# Appendix: The ground-state theorem for the optical absorption of a polaron

## 1. Premises and conventions

One electron of charge $-e$ and isotropic band mass $m$ moves in three dimensions and couples to dispersionless longitudinal optical phonons of angular frequency $\omega$. The Fröhlich Hamiltonian in a cubic periodic box of volume $L^3$ is

$$H=\frac{\mathbf p^2}{2m}+\hbar\omega\sum_{\mathbf k}a^\dagger_{\mathbf k}a_{\mathbf k}+\sum_{\mathbf k\neq0}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),\qquad |V_{\mathbf k}|^2=\frac{G}{L^3k^2}, \tag{1}$$

$$G=\frac{\hbar\omega e^2}{2\varepsilon_{\rm v}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right). \tag{2}$$

Here $\varepsilon_{\rm v}$ is the vacuum permittivity, and $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static dielectric constants. The limit $L\to\infty$ is taken at the end. The coupling constant is

$$\alpha=\frac{G}{4\pi(\hbar\omega)^2}\sqrt{\frac{2m\omega}{\hbar}}=\frac{e^2}{4\pi\varepsilon_{\rm v}\hbar}\sqrt{\frac{m}{2\hbar\omega}}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right). \tag{3}$$

The temperature is zero. The ground state $|0\rangle$ has total momentum zero, is nondegenerate in that sector, and has an energy $E_0$ that is differentiable in the parameters of $H$. The energy is counted from the band edge and the phonon vacuum, so $E_0=0$ at $\alpha=0$. The symbol $\sigma(\Omega)$ denotes the conductivity divided by the density of polarons, which are taken as independent. The field is the macroscopic field acting on the electron; direct absorption by the lattice is not included.

## 2. The sector of given total momentum

The total momentum is $\mathbf p+\boldsymbol\Pi$, with $\boldsymbol\Pi=\sum_{\mathbf k}\hbar\mathbf k\,a^\dagger_{\mathbf k}a_{\mathbf k}$. It commutes with $H$. A state with total momentum $\mathbf P$ has the form $L^{-3/2}e^{i(\mathbf P-\boldsymbol\Pi)\cdot\mathbf r/\hbar}|\phi\rangle$, where $|\phi\rangle$ contains phonons alone. On it $\mathbf p$ acts as $\mathbf P-\boldsymbol\Pi$. Since $a_{\mathbf k}$ lowers $\boldsymbol\Pi$ by $\hbar\mathbf k$, moving it through the exponential produces $e^{-i\mathbf k\cdot\mathbf r}$, which cancels the factor in (1). Thus

$$H(\mathbf P)=\frac{(\mathbf P-\boldsymbol\Pi)^2}{2m}+\hbar\omega\sum_{\mathbf k}a^\dagger_{\mathbf k}a_{\mathbf k}+\sum_{\mathbf k\neq0}\left(V_{\mathbf k}a_{\mathbf k}+V^*_{\mathbf k}a^\dagger_{\mathbf k}\right). \tag{4}$$

The operator $\mathbf p$ also commutes with the total momentum. A uniform field therefore connects $|0\rangle$ with states $|n\rangle$ of zero total momentum. Nondegeneracy gives $\omega_{n0}=(E_n-E_0)/\hbar>0$ for $n\neq0$.

## 3. Absorption at zero temperature

Let the field be $\mathcal E\cos\Omega t$ along $x$, with $\Omega>0$. The vector potential is $A_x=-(\mathcal E/\Omega)\sin\Omega t$. Replacing $\mathbf p$ by $\mathbf p+e\mathbf A$ adds

$$H'=-\frac{e\mathcal E}{m\Omega}\,p_x\sin\Omega t+\frac{e^2A_x^2}{2m}.$$

The last term is a number and causes no transition. The part of the first term that absorbs a quantum has an amplitude of modulus $e\mathcal E|\langle n|p_x|0\rangle|/(2m\Omega)$. Fermi's golden rule, valid to second order in the field, gives the absorbed power

$$\hbar\Omega\,\frac{2\pi}{\hbar}\left(\frac{e\mathcal E}{2m\Omega}\right)^2\sum_{n\ne0}|\langle n|p_x|0\rangle|^2\,\delta(E_n-E_0-\hbar\Omega).$$

This equals $\tfrac12\mathcal E^2\,\mathrm{Re}\,\sigma$. Hence, for $\Omega>0$,

$$\mathrm{Re}\,\sigma(\Omega)=\frac{\pi e^2}{\hbar m^2\Omega}\sum_{n\neq0}|\langle n|p_x|0\rangle|^2\,\delta(\Omega-\omega_{n0}). \tag{5}$$

Free acceleration of the polaron adds a term proportional to $\delta(\Omega)$. After multiplication by $\Omega$ it contributes nothing.

## 4. The first moment is a kinetic energy

Multiplication of (5) by $\Omega$ removes the energy denominator:

$$M_1\equiv\int_0^\infty\Omega\,\mathrm{Re}\,\sigma\,d\Omega=\frac{\pi e^2}{\hbar m^2}\sum_{n\neq0}|\langle n|p_x|0\rangle|^2 .$$

The nondegenerate ground state is invariant, up to a phase, under the symmetries of the cubic box. Inversion gives $\langle0|p_x|0\rangle=0$, so the term $n=0$ may be added to the sum. Completeness within the sector then gives $\langle0|p_x^2|0\rangle$, and the cubic rotations make this $\langle0|\mathbf p^2|0\rangle/3$. Therefore

$$M_1=\frac{2\pi e^2}{3\hbar m}\left\langle0\left|\frac{\mathbf p^2}{2m}\right|0\right\rangle. \tag{6}$$

## 5. The kinetic energy follows from the mass dependence

Vary $m$ at fixed $\hbar$, $\omega$ and $G$. By (2), $G$ does not contain $m$, so the mass enters (1) through the kinetic energy alone. The Hellmann–Feynman theorem gives

$$m\frac{\partial E_0}{\partial m}=-\left\langle0\left|\frac{\mathbf p^2}{2m}\right|0\right\rangle. \tag{7}$$

For $L\to\infty$ the remaining parameters are $\hbar,m,\omega,G$. Their one independent dimensionless combination is $\alpha$, so $E_0=\hbar\omega\,\epsilon(\alpha)$. Equation (3) has $\alpha\propto m^{1/2}$ at fixed $G$ and $\omega$, hence $m\,\partial\alpha/\partial m=\alpha/2$, and

$$\left\langle0\left|\frac{\mathbf p^2}{2m}\right|0\right\rangle=-\frac{\hbar\omega}{2}\,\alpha\frac{d\epsilon}{d\alpha}. \tag{8}$$

## 6. The theorem

Insertion of (8) into (6) gives

$$\int_0^\infty\Omega\,\mathrm{Re}\,\sigma(\Omega)\,d\Omega=-\frac{\pi e^2\omega}{3m}\,\alpha\frac{d\epsilon}{d\alpha}.$$

From here on, except in the final illustration, $\hbar=m=\omega=1$. Then $\epsilon=E_0$ and

$$M_1(\alpha)=-\frac{\pi e^2}{3}\,\alpha\frac{dE_0}{d\alpha}. \tag{9}$$

Division by $\alpha$ and integration from $E_0(0)=0$ yield the ground-state theorem:

$$E_0(\alpha)=-\frac{3}{\pi e^2}\int_0^\alpha\frac{d\alpha'}{\alpha'}\int_0^\infty\Omega\,\mathrm{Re}\,\sigma(\Omega;\alpha')\,d\Omega. \tag{10}$$

The integrand is finite at $\alpha'=0$, because $M_1$ is linear in $\alpha'$ there, as Section 8 shows.

## 7. The mean absorption frequency

The mean also requires the area $M_0=\int_{0^+}^\infty\mathrm{Re}\,\sigma\,d\Omega$. By (5),

$$M_0=\pi e^2\sum_{n\neq0}\frac{|\langle n|p_x|0\rangle|^2}{\omega_{n0}}. \tag{11}$$

For $\mathbf P$ along $x$, (4) reads $H(\mathbf P)=H(0)+P^2/2-P\,\Pi_x$, and $p_x=-\Pi_x$ in the sector of zero total momentum. Second-order perturbation theory in $P$ gives

$$E(P)=E_0+\frac{P^2}{2}-P^2\sum_{n\neq0}\frac{|\langle n|p_x|0\rangle|^2}{\omega_{n0}}+\dots$$

With the polaron mass $m^*$ defined by $E(P)=E_0+P^2/(2m^*)+\dots$, it follows that

$$M_0=\frac{\pi e^2}{2}\left(1-\frac1{m^*}\right),\qquad \bar\Omega\equiv\frac{M_1}{M_0}=-\frac{2}{3}\,\frac{\alpha\,dE_0/d\alpha}{1-1/m^*}. \tag{12}$$

## 8. Weak coupling

In the chosen units $|V_{\mathbf k}|^2=4\pi\alpha/(\sqrt2\,L^3k^2)$. For a function of $k=|\mathbf k|$ the limit $L\to\infty$ gives

$$\sum_{\mathbf k}|V_{\mathbf k}|^2f(k)\to\frac{\sqrt2\,\alpha}{\pi}\int_0^\infty f(k)\,dk. \tag{13}$$

A one-phonon state of zero total momentum has the unperturbed energy $D_k=1+k^2/2$. The energy to first order in $\alpha$ is therefore $-(\sqrt2\,\alpha/\pi)\int_0^\infty dk/D_k=-\alpha$.

**Spectrum.** The ground state contains the one-phonon state with amplitude $-V^*_{\mathbf k}/D_k$. Since $\boldsymbol\Pi$ annihilates the phonon vacuum, the leading squared matrix element of $p_x$ is $|V_{\mathbf k}|^2k_x^2/D_k^2$. Averaging $k_x^2$ to $k^2/3$ and using (13) in (5) gives

$$\mathrm{Re}\,\sigma=\frac{\sqrt2\,\alpha e^2}{3\Omega}\int_0^\infty\frac{k^2}{D_k^2}\,\delta(\Omega-D_k)\,dk=\frac{2\alpha e^2}{3}\,\frac{\sqrt{\Omega-1}}{\Omega^3},\qquad\Omega>1. \tag{14}$$

The substitution $\Omega=1+u^2$ yields $M_1=\pi e^2\alpha/3$ and $M_0=\pi e^2\alpha/12$. The first value agrees with (9) for $E_0=-\alpha$. Their ratio gives $\bar\Omega\to4$ as $\alpha\to0$.

The plot below shows the fractions of $M_0$ and $M_1$ that the leading-order spectrum (14) contributes up to an upper limit $\Omega_c$; both are independent of $\alpha$ at this order. Below the mean frequency $\Omega_c=4$ lie 80 percent of the area but only 39 percent of the first moment. The first moment, and with it the ground-state energy, thus draws mostly on the high-frequency tail.

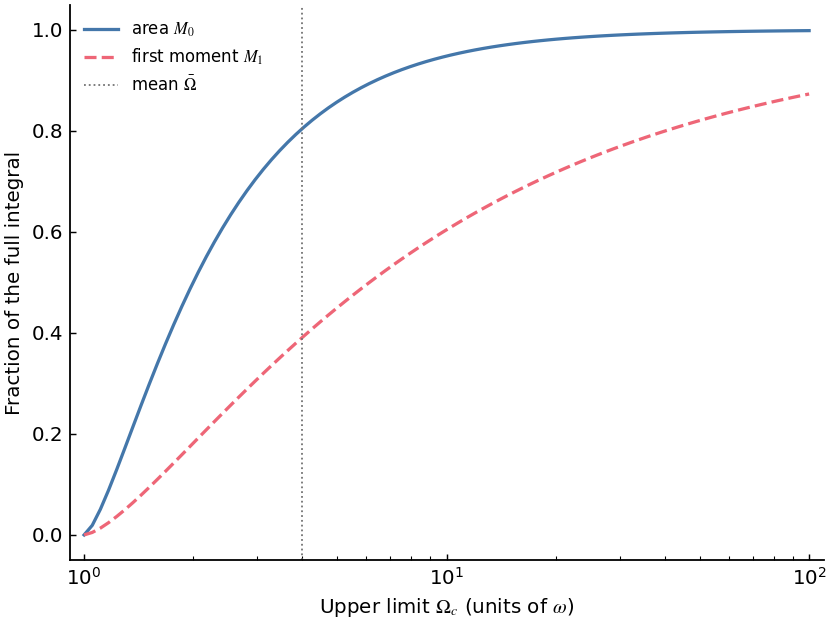

**Second order in $\alpha$.** The energy of order $\alpha^2$ is of fourth order in $V_{\mathbf k}$. Two phonons $\mathbf k,\mathbf q$ have the unperturbed energy $D_{\mathbf k\mathbf q}=S+\mathbf k\cdot\mathbf q$, with $S=D_k+D_q$. Either phonon may be emitted first and either absorbed first. Rayleigh–Schrödinger theory then gives

$$E^{(4)}=-\frac12\sum_{\mathbf k\mathbf q}|V_{\mathbf k}|^2|V_{\mathbf q}|^2\left(\frac1{D_k}+\frac1{D_q}\right)^2\frac1{D_{\mathbf k\mathbf q}}+\sum_{\mathbf k\mathbf q}\frac{|V_{\mathbf k}|^2|V_{\mathbf q}|^2}{D_k^2D_q}.$$

Symmetrising the last term in $\mathbf k$ and $\mathbf q$ combines both into

$$E^{(4)}=-\frac12\sum_{\mathbf k\mathbf q}|V_{\mathbf k}|^2|V_{\mathbf q}|^2\frac{S}{D_k^2D_q^2}\left(\frac{S}{S+\mathbf k\cdot\mathbf q}-1\right).$$

The average over the angle between $\mathbf k$ and $\mathbf q$ turns the bracket into $x^{-1}\operatorname{artanh}x-1$, with $x=kq/S$. Setting $k=\sqrt2\tan a$ and $q=\sqrt2\tan b$ gives $E^{(4)}=-c_2\alpha^2$, where

$$c_2=\frac{2}{\pi^2}\int_0^{\pi/2}\!\!\int_0^{\pi/2}(\cos^2a+\cos^2b)\left(\frac{\operatorname{artanh}x}{x}-1\right)da\,db,\qquad x=\frac{\sin2a\,\sin2b}{2(\cos^2a+\cos^2b)}. \tag{15}$$

Numerical integration gives $c_2$ = 0.0159. To this order,

$$E_0=-\alpha-c_2\alpha^2,\qquad M_1=\frac{\pi e^2}{3}\left(\alpha+2c_2\alpha^2\right). \tag{16}$$

## 9. Strong coupling

The theorem of Donsker and Varadhan, also proved by Lieb and Thomas, states that $E_0/\alpha^2\to-\gamma$ as $\alpha\to\infty$. Here $-\gamma\alpha^2$ is the infimum of the Pekar functional over normalised $\psi$:

$$\mathcal F=T-\frac{\alpha}{\sqrt2}\,C,\qquad T=\frac12\int|\nabla\psi|^2d^3r,\qquad C=\iint\frac{|\psi(\mathbf r)|^2|\psi(\mathbf r')|^2}{|\mathbf r-\mathbf r'|}d^3r\,d^3r'. \tag{17}$$

The limit may be differentiated. With $g=\sqrt\alpha$, $H$ is linear in $g$, so $E_0$ is an infimum of linear functions of $g$ and is concave. For $0<\eta<1$, concavity gives

$$\frac{E_0(g+\eta g)-E_0(g)}{\eta g}\le\frac{dE_0}{dg}\le\frac{E_0(g)-E_0(g-\eta g)}{\eta g}.$$

Dividing by $g^3$, then letting $g\to\infty$ and afterwards $\eta\to0$, gives $g^{-3}dE_0/dg\to-4\gamma$. Because $\alpha\,dE_0/d\alpha=(g/2)\,dE_0/dg$, the leading behaviour is $\alpha\,dE_0/d\alpha=-2\gamma\alpha^2=2E_0$.

The theorem of Lieb and Seiringer states that $m^*\to\infty$ in the same limit. Equation (12) then gives, to leading order,

$$\bar\Omega=\frac43|E_0|=\frac43\gamma\alpha^2. \tag{18}$$

A value for $\gamma$ follows from a trial function. Scaling all lengths by $1/\kappa$ changes $T$ to $\kappa^2T$ and $C$ to $\kappa C$. Minimising over $\kappa$ gives $\mathcal F=-\alpha^2C^2/(8T)$, so $\gamma\geq C^2/(8T)$ for every normalised trial function. For $\psi\propto(1+r+\tfrac{9}{20}r^2)e^{-r}$ the radial integrals give $C^2/(8T)$ = 0.1085. With this variational estimate of $\gamma$, the coefficient of $\alpha^2$ in the mean absorption frequency (18) is 0.145.

## 10. Numerical illustration: a polaron model with CdTe lattice data

The compiled values for zinc-blende CdTe at 300 K listed by Rakita (2019) are $\varepsilon_s$ = 10.2, $\varepsilon_\infty$ = 7.2 and an LO wavenumber of 168 cm⁻¹. They serve here as fixed parameters of the zero-temperature model. The band mass is assumed to be 0.1 free-electron masses.

The phonon energy is $\hbar\omega$ = 20.8 meV, and (3) gives $\alpha$ = 0.330. With (16) the model has the following values.

| Quantity | Expression | Value |
|---|---|---|
| Ground-state energy | $-(\alpha+c_2\alpha^2)\hbar\omega$ | −6.91 meV |
| Electron kinetic energy | $\tfrac12(\alpha+2c_2\alpha^2)\hbar\omega$ | 3.47 meV |
| First moment $M_1$, in units of $e^2\omega/m$ | $\tfrac{\pi}{3}(\alpha+2c_2\alpha^2)$ | 0.349 |

The second-order term changes the energy by the fraction $c_2\alpha$ of its first-order value, which is 0.53 percent. It changes the first moment by the fraction $2c_2\alpha$, or 1.1 percent. The integration over $\alpha'$ in (10) halves this relative correction and returns the ground-state energy in the table.